# Must a time step resolve the fastest period?

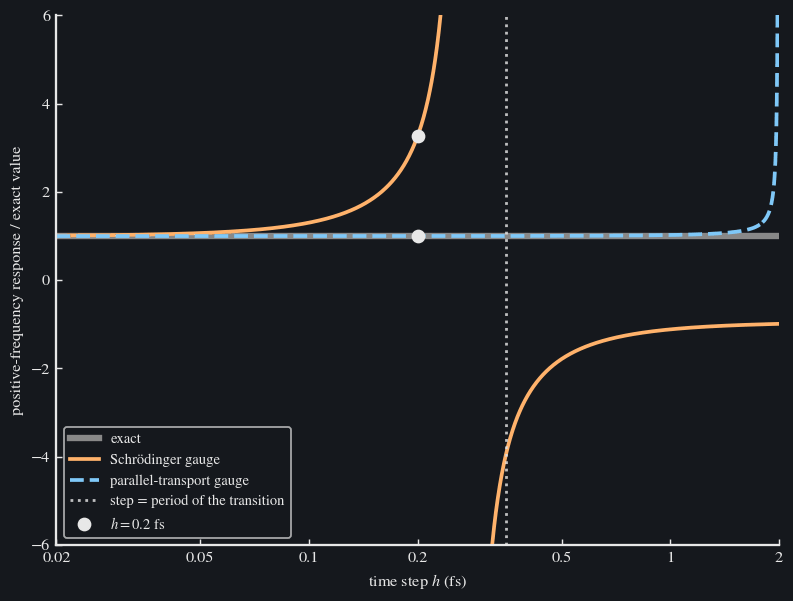

A weak, steady 1 eV light field drives an electron bound by 22.65 eV in a model pair of wells. The transition it drives costs 11.76 eV. The curves come from first-order response formulas for the implicit trapezoidal rule, without density feedback.

## Below and above the dotted line

**1. Many expect a step longer than the transition's period to ruin the response. Does it?**

Follow the dashed blue curve across the dotted line: nothing happens. Under steady driving, the density oscillates with the light, not at the transition frequency. The parallel-transport gauge also removes the orbital's own phase rotation, which the density never shows. Only the drive is left to resolve. A suddenly switched field would be different: it sets off oscillations at the transition frequency, and the step must then resolve them.

**2. Which photon energy does the Schrödinger gauge "feel" at the upper white dot?**

This part of the response varies as $1/(11.76\ \text{eV}-E)$, where $E$ is the photon energy that the scheme effectively uses. With the correct $E=1$ eV, the denominator is 10.76 eV. Divide that by the dot's height: little more than 3 eV remains, so $E\approx8.5$ eV. The badly followed phase rotation has pushed the drive towards resonance.

## Towards the right edge

**3. What finally stops the blue curve?**

Read off where it shoots up, and double that step. You get roughly 4 fs, the period of 1 eV light. The limit is about two steps per cycle of the *drive*; accuracy is lost somewhat earlier, where the curve leaves the grey line.

**4. At 2 fs the orange curve has nearly the right size again. Is it recovering?**

No: look at its sign. A ratio near $-1$ requires $11.76\ \text{eV}-E\approx-10.76$ eV, so $E\approx22.5$ eV. That is almost the orbital's binding energy, the value $E$ approaches when the orbital's phase is hopelessly under-resolved. The size looks right only because this binding energy happens to be about twice the transition energy.